\section*{Removal rate of a deposit from the fluorine reaction probability}

\subsection*{1. Premises and conventions}

The $z$ axis points from the gas into a flat deposit. An F atom with velocity $\mathbf u$ arrives if $u_z>0$ and leaves if $u_z<0$.

\begin{itemize}
\item[(P1)] Arriving F atoms have the velocity distribution of a gas at rest with temperature $T$. Its density parameter is $n_0$.
\item[(P2)] An arriving atom reacts with the deposit with probability $g$, $0<g\le 1$, whatever its velocity. Otherwise it returns to the gas as an F atom. There is no other loss at the wall.
\item[(P3)] Returning atoms leave with a Maxwellian half distribution at the same $T$.
\item[(P4)] The deposit contains $N$ units per volume. A unit is an atom or a formula unit, chosen once. Removing one unit consumes $s$ F atoms.
\item[(P5)] The surface composition is steady, products do not redeposit or release F atoms, and the surface is treated as at rest when the flux is calculated.
\end{itemize}

The symbol $n$ denotes the actual density of F atoms at the wall, arriving and leaving atoms together. The thickness rate $R$ is positive for removal.

\subsection*{2. Flux of arriving atoms}

With $m$ the mass of an F atom and $a=m/(2k_BT)$, the Maxwell distribution of density $n_0$ is
\begin{equation}
f_0(\mathbf u)=n_0\left(\frac{a}{\pi}\right)^{3/2}e^{-a(u_x^2+u_y^2+u_z^2)} .
\end{equation}
Its mean speed follows from spherical shells in velocity space and $\int_0^\infty u^3e^{-au^2}\,du=1/(2a^2)$:
\begin{equation}
\bar v=4\pi\left(\frac{a}{\pi}\right)^{3/2}\frac{1}{2a^2}
=\frac{2}{\sqrt{\pi a}}=\sqrt{\frac{8k_BT}{\pi m}} .
\end{equation}
By (P1), the arriving atoms fill the half $u_z>0$ of $f_0$. The integrals over $u_x$ and $u_y$ each give $\sqrt{\pi/a}$, which leaves
\begin{equation}
\Gamma_{\rm in}=n_0\sqrt{\frac{a}{\pi}}\int_0^\infty u_z e^{-au_z^2}\,du_z
=\frac{n_0}{2\sqrt{\pi a}}=\frac{n_0\bar v}{4} .
\end{equation}

\subsection*{3. Balance at the surface}

In a time $dt$, an area $A$ receives $\Gamma_{\rm in}A\,dt$ atoms, of which $g\Gamma_{\rm in}A\,dt$ react. By (P4) and (P5) they remove $g\Gamma_{\rm in}A\,dt/s$ units. A layer of thickness $dh$ contains $NA\,dh$ units, so
\begin{equation}
NA\,dh=\frac{g\,\Gamma_{\rm in}A\,dt}{s} .
\end{equation}
Division by $NA\,dt$ and insertion of the flux give
\begin{equation}
R=\frac{dh}{dt}=\frac{g\,n_0\bar v}{4sN} .
\end{equation}
The choice of unit drops out. If a formula unit has $q$ atoms, counting atoms changes $N$ to $qN$ and $s$ to $s/q$, and the product $sN$ stays the same.

\subsection*{4. Rate in terms of the density at the wall}

The density $n_0$ describes the arriving half. To express $R$ by the actual wall density $n$, both halves are counted. The arriving half contributes
\begin{equation}
n_0\sqrt{\frac{a}{\pi}}\int_0^\infty e^{-au_z^2}\,du_z=\frac{n_0}{2} .
\end{equation}
By (P2), the returning flux is $(1-g)\Gamma_{\rm in}$. By (P3), it has the same distribution of speeds as the arriving flux, so its density is smaller by the same factor:
\begin{equation}
n=\frac{n_0}{2}+(1-g)\frac{n_0}{2}=n_0\left(1-\frac g2\right) .
\end{equation}
Solving for $n_0$ and inserting it in the rate gives
\begin{equation}
\boxed{\,R=\frac{g}{1-g/2}\;\frac{n\bar v}{4sN}\,}
\end{equation}
The two forms of $R$ describe the same removal:
\begin{itemize}
\item with the density parameter $n_0$ of the arriving atoms, the factor is $g$;
\item with the actual density $n$ at the wall, the factor is $g/(1-g/2)$.
\end{itemize}
Using $n_0$ together with the second factor would count the depletion twice.

If $n$ is put into the first form, the rate comes out too low. The correct rate exceeds that value by the relative amount
\begin{equation}
\frac{1}{1-g/2}-1=\frac{g}{2-g} ,
\end{equation}
which tends to zero with $g$. For $g=1/2$ the correct rate is $4/3$ of the uncorrected one. For $g=1$ no atom returns, $n=n_0/2$, and the ratio is 2. The factor $g/(1-g/2)$ exceeds 1 for $g>2/3$, so it is not a probability. It converts a wall density into a net flux.

The correct and the uncorrected rate merge at small $g$ and separate as $g$ grows, and the correct one passes the horizontal line at 1 when $g=2/3$. Both are plotted against $g$ in units of $n\bar v/(4sN)$, with the wall density $n$, the temperature and $sN$ held fixed.

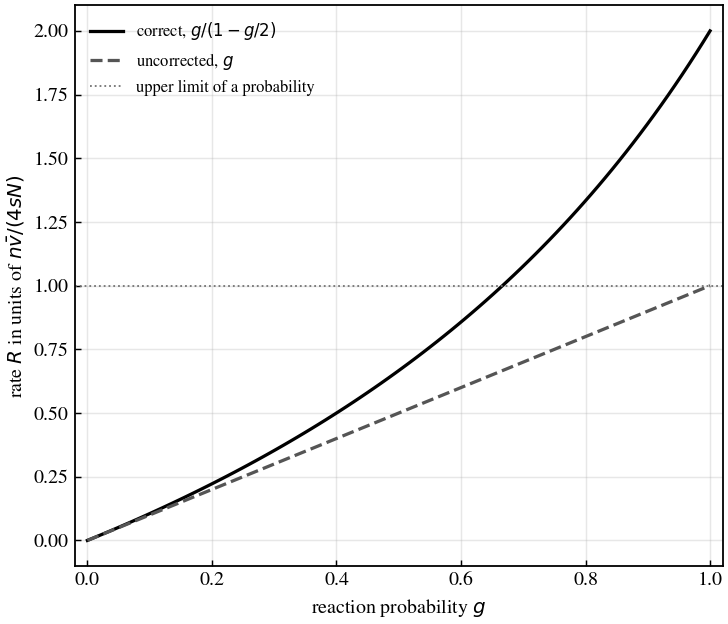

\subsection*{5. The same factor for a weakly anisotropic gas}

Now replace (P1) and (P3) by a distribution at the wall with one angular correction,
\begin{equation}
f(\mathbf u)=f_M(u)\,(1+\beta\mu),\qquad \mu=\frac{u_z}{u} ,
\end{equation}
where $f_M$ is the Maxwell distribution of density $n$ and $\beta$ is constant. The term in $\beta$ is odd in $\mu$. It therefore changes neither the density $n$ nor the mean speed $\bar v$. The arriving flux is
\begin{equation}
\Gamma_{\rm in}=\frac{n\bar v}{2}\int_0^1\mu(1+\beta\mu)\,d\mu
=n\bar v\left(\frac14+\frac{\beta}{6}\right) ,
\end{equation}
and the net flux into the wall is
\begin{equation}
J=\frac{n\bar v}{2}\int_{-1}^{1}\mu(1+\beta\mu)\,d\mu=\frac{\beta n\bar v}{3} .
\end{equation}
Eliminating $\beta$ gives $\Gamma_{\rm in}=n\bar v/4+J/2$. By (P2), the net flux is the reacting flux, $J=g\Gamma_{\rm in}$. Hence
\begin{equation}
J\left(1-\frac g2\right)=\frac{g\,n\bar v}{4},\qquad
J=\frac{g}{1-g/2}\,\frac{n\bar v}{4} ,
\end{equation}
and $R=J/(sN)$ reproduces the boxed result.

This second route has a bound on $g$. The solution requires
\begin{equation}
\beta=\frac{3J}{n\bar v}=\frac{3g}{4-2g} ,
\end{equation}
and $f$ is nonnegative in every direction if $\beta\le1$, that is, if $g\le 4/5$. The route of Section 4 uses two nonnegative half distributions and covers $0<g\le1$.

\subsection*{6. Illustration: silicon dioxide on a heated showerhead}

A model film of composition SiO$_2$ stands for the PECVD deposit. The showerhead and the F atoms next to it are at 520 K. The reaction is taken to be
\begin{equation}
\mathrm{SiO_2+4\,F\longrightarrow SiF_4+O_2} ,
\end{equation}
so $s=4$ per formula unit. The inputs are:
\begin{itemize}
\item prescribed F density at the wall: $n=$ 14000 $\mu$m$^{-3}$;
\item atomic mass: $m=$ 18.998 amu;
\item prescribed film thickness: $d=$ 2000 nm;
\item assumed reaction probability: $g=$ 0.0003;
\item assumed density of formula units: $N=$ 22 nm$^{-3}$.
\end{itemize}

The mean speed is $\bar v=$ 761 m/s. Since $n$ is the actual wall density, the boxed form applies. The consumed flux is
\begin{equation}
J=\frac{g}{1-g/2}\,\frac{n\bar v}{4} ,
\end{equation}
with the value 799 nm$^{-2}$\,s$^{-1}$. Division by $sN=$ 88 nm$^{-3}$ gives the removal rate

\begin{center}
$R=$ 9.08 nm/s.
\end{center}

At constant $R$, the film is removed in $d/R=$ 220 s. The wall correction raises the rate by $g/(2-g)=$ 0.015 percent. These values belong to the model film, since they rest on the assumed $g$ and $N$.